LATTICE HARMONICS AT AN Oh SITE: READING THE ANISOTROPY OF A DENSITY

1. Problem

Setting: a muffin-tin sphere of fixed radius centred on a nucleus in fcc Cu. The site group is Oh, with 48 operations. Premise: the electron density ρ is invariant under all of them.

Data: values of ρ on the sphere along four directions n, as a full-potential calculation would yield them. They are made for this exercise and rounded; they are not data of real copper.

  f₁, n ∥ [001]: 194.2 nm⁻³
  f₂, n ∥ [110]: 219.3 nm⁻³
  f₃, n ∥ [111]: 211.1 nm⁻³
  f₄, n ∥ [112]: 210.7 nm⁻³

Errors, rounding included: independent, zero mean, equal standard deviation σ = 0.3 nm⁻³, also made for the exercise.

Wanted: the coefficients of the site-invariant harmonics up to l = 6, their standard errors, and the effect of an l = 8 term on them.

Conventions:
- Y_lm are orthonormal on the unit sphere, with the Condon–Shortley phase.
- K_l is a real invariant combination of the Y_lm with ∫K_l² dΩ = 1 and K_l(001) > 0.
- n = (x, y, z) is a unit vector along the cubic axes.
- P_l is the Legendre polynomial.

2. How many coefficients?

Averaging over the group projects the 2l+1 functions Y_lm onto the invariant ones. The trace of a projector is the dimension of its image, so

  n_l = (1/g) Σ χ_l, g = 48.

Rotation by ω: put the axis along z. Then

  χ_l(ω) = Σ_m exp(−imω) = sin((l+½)ω)/sin(ω/2), with χ_l(0) = 2l+1.

Inversion times a rotation: the same value times (−1)^l.

Odd l: the two halves of the group cancel, so n_l = 0.
Even l: the halves are equal. The 24 rotations are the identity, 8 by 2π/3, 6 by π/2 and 9 by π:

  n_l = [2l+1 + 8χ_l(2π/3) + 6χ_l(π/2) + 9χ_l(π)]/24.

Result:

  l     0  2  4  6  8  10  12
  n_l   1  0  1  1  1  1   2

Up to l = 6 there are three unknowns, one each for l = 0, 4, 6. The first term left out has l = 8.

3. The harmonics

For even l form

  S_l(n) = P_l(x) + P_l(y) + P_l(z).

Each term is a harmonic of degree l. The group permutes the axes and changes their signs, and P_l is even, so S_l is invariant. Where n_l = 1 and S_l ≠ 0, K_l is proportional to S_l.

Norm: use ∫P_l(n·a)P_l(n·b) dΩ = 4πP_l(a·b)/(2l+1) for unit vectors a, b. Three equal-axis terms and six crossed terms give

  ∫S_l² dΩ = 12π[1 + 2P_l(0)]/(2l+1).

Along [001], S_l = 1 + 2P_l(0). Hence

  K_l(001) = √{(2l+1)[1 + 2P_l(0)]/(12π)}.

Now the expansion in Y_lm. The fourfold z axis leaves m = 0, ±4 for l = 4 and 6. The mirror y → −y makes the coefficients of m = 4 and m = −4 equal. Write

  K_l = a_l Y_l0 + b_l (Y_l4 + Y_l,−4).

At [001] the m = ±4 terms vanish and Y_l0 = √[(2l+1)/4π], so

  a_l = √{[1 + 2P_l(0)]/3}, and a_l² + 2b_l² = 1.

P₄(0) = 3/8 gives a₄² = 7/12, b₄² = 5/24.
P₆(0) = −5/16 gives a₆² = 1/8, b₆² = 7/16.

Sign of b_l: K_l(100) = K_l(001) requires

  2b_l Y_l4(100) = a_l Y_l0(001)[1 − P_l(0)] > 0.

So b_l has the sign of Y_l4(100), which is the sign of the fourth derivative of P_l at 0: positive for l = 4, negative for l = 6. Therefore

  K₄ = √(7/12) Y₄₀ + √(5/24) (Y₄₄ + Y₄,₋₄)
  K₆ = √(1/8) Y₆₀ − √(7/16) (Y₆₄ + Y₆,₋₄).

4. Values along the four directions

Scale each harmonic to 1 along [001]: C_l = K_l/K_l(001) = S_l/S_l(001). With p_k = x^k + y^k + z^k,

  C₄ = (5p₄ − 3)/2
  C₆ = (77p₆ − 105p₄ + 30)/2
  C₈ = (195p₈ − 364p₆ + 210p₄ − 35)/6.

  direction   C₄     C₆      C₈
  [001]       1      1       1
  [110]       −1/4   −13/8   9/16
  [111]       −2/3   16/9    8/27
  [112]       −1/4   37/72   −0.400

Model for l ≤ 6:

  ρ(n) = A₀ + A₄C₄(n) + A₆C₆(n).

The coefficients in ρ = Σρ_l K_l follow from ρ_l = A_l/K_l(001):

  ρ₀ = √(4π) A₀, ρ₄ = √(16π/21) A₄, ρ₆ = √(32π/13) A₆.

5. Inversion

The first three readings fix the three unknowns:

  A₀ = (10f₁ + 16f₂ + 9f₃)/35
  A₄ = (35f₁ − 8f₂ − 27f₃)/55
  A₆ = (6f₁ − 24f₂ + 18f₃)/77.

Check of the second line: inserting C₄ gives (35 + 2 + 18)/55 = 1; inserting C₆ gives (35 + 13 − 48)/55 = 0; inserting a constant gives 0.

The fourth reading is then determined: f₄ = (f₁ + 2f₂ + 3f₃)/6. Define the misfit

  D = f₄ − (f₁ + 2f₂ + 3f₃)/6 = c·f, c = (−1, −2, −3, 6)/6, c·c = 25/18.

For error-free data of the l ≤ 6 model D = 0. From the readings, D = −0.317 nm⁻³. Its standard error is σ_D = σ√(c·c) = 0.354 nm⁻³, so |D| < σ_D.

Least squares with all four readings: the model's vectors f fill the three-dimensional space perpendicular to c. The nearest point of that space to the data is

  f̂ = f − cD/(c·c).

Let w_l be the row of weights above, with 0 as its fourth entry. Applying w_l to f̂ gives

  A_l = w_l·f − k_l D, k_l = (w_l·c)/(c·c),

with k₀ = −0.237, k₄ = 0.135, k₆ = −0.0187.

6. How the errors carry through

A_l is linear in the data, with the weight vector w_l − k_l c. For independent errors of equal σ,

  cov(A_l, A_l′) = σ²[w_l·w_l′ − k_l k_l′ c·c].

The diagonal elements are the variances σ_l². The subtracted term k_l² c·c is what the fourth reading gains.

Result of the fit, in nm⁻³:

  l   A_l               σ_l
  0   209.95   0.16
  4   -11.90   0.24
  6   -3.88   0.12

In terms of normalised harmonics:

  ρ₀ = 744.2 ± 0.6 nm⁻³
  ρ₄ = -18.4 ± 0.4 nm⁻³
  ρ₆ = -10.8 ± 0.3 nm⁻³

A₄ and A₆ are negative, so both terms lower the density along [001]. A₆ lies 33 standard errors from zero.

Common errors follow from the weights too:
- An offset ε in all readings leaves D unchanged. It shifts A₀ by ε and leaves A₄ and A₆ unchanged, because their weights sum to zero.
- A common factor 1+η multiplies every A_l. The ratio A₆/A₄ is unchanged.

7. An l = 8 term

Add A₈C₈ to the model, with all terms of l ≥ 10 still zero. The l ≤ 6 part drops out of D, and the last column of the table in section 4 gives

  D = −(65/72)A₈, hence A₈ = −(72/65)D.

The readings yield A₈ = 0.35 ± 0.39 nm⁻³. The estimate is smaller in magnitude than its standard error: these data do not resolve an l = 8 term.

If A₈ is present but left out of the fit, the fitted A_l is displaced by

  β_l A₈, β_l = w_l·C₈ + (65/72)k_l,

where C₈ here is the column of four values. The sensitivities are β₀ = 0.405, β₄ = 0.531, β₆ = −0.0450. With the estimated A₈ the displacements are

  l = 0: 0.142 nm⁻³
  l = 4: 0.186 nm⁻³
  l = 6: -0.016 nm⁻³.

Each is smaller in magnitude than the corresponding σ_l. A₆ has the smallest sensitivity of the three.

8. One number for the anisotropy

Let Δ be the root-mean-square deviation of ρ from its average over the sphere. The K_l are orthonormal, and the average of C_l² is 1/[4πK_l(001)²], which is 4/21 for l = 4 and 8/13 for l = 6. So in the l ≤ 6 model

  Δ² = (4/21)A₄² + (8/13)A₆².

To first order in the errors,

  δΔ = (u₄ δA₄ + u₆ δA₆)/Δ, u₄ = 4A₄/21, u₆ = 8A₆/13,
  σ_Δ² = [u₄²σ₄² + u₆²σ₆² + 2u₄u₆ cov(A₄, A₆)]/Δ².

Here cov(A₄, A₆) = −0.00147 nm⁻⁶. It is negative while u₄u₆ is positive, so the correlation reduces σ_Δ. The result is

  Δ = 6.02 ± 0.10 nm⁻³,

or 2.9 percent of the spherical average A₀.

9. Back to the data

Insert the fitted A₀, A₄, A₆ into the model (nm⁻³):

  direction   reading   fit
  [001]       194.2     194.16
  [110]       219.3     219.22
  [111]       211.1     210.99
  [112]       210.7     210.93

The residuals, reading minus fit, are (3/25)D·(−1, −2, −3, 6). Their sum of squares divided by σ² is (D/σ_D)² = 0.80, with one degree of freedom. Its expected value under the l ≤ 6 model is 1, since D then has zero mean and variance σ_D².

The plot below shows the fitted density in the plane x = y, on the arc from [001] through [112] and [111] to [110], with A₀, A₄ and A₆ held at their fitted values. The full curve of the l ≤ 6 model passes close to all four readings and is highest along [110]. Without the term A₆C₆ the maximum would lie along [111], where the full curve has a shallow local minimum.

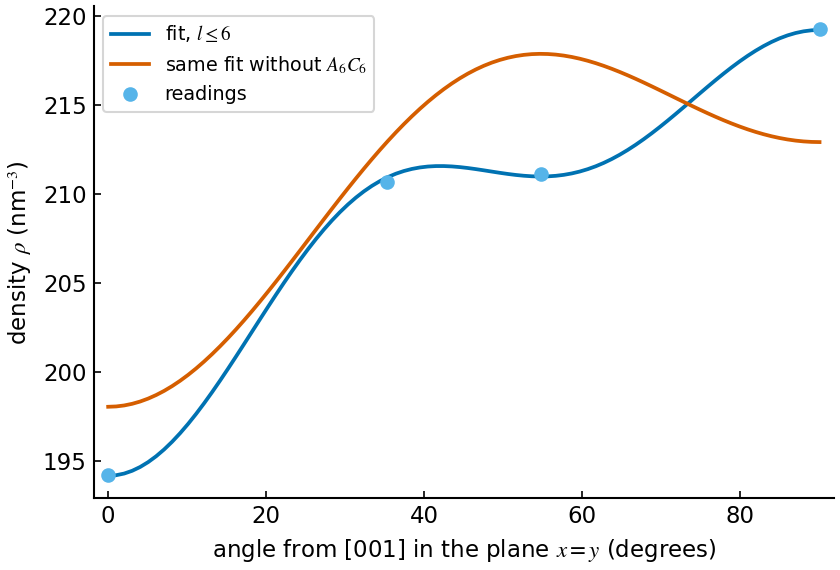

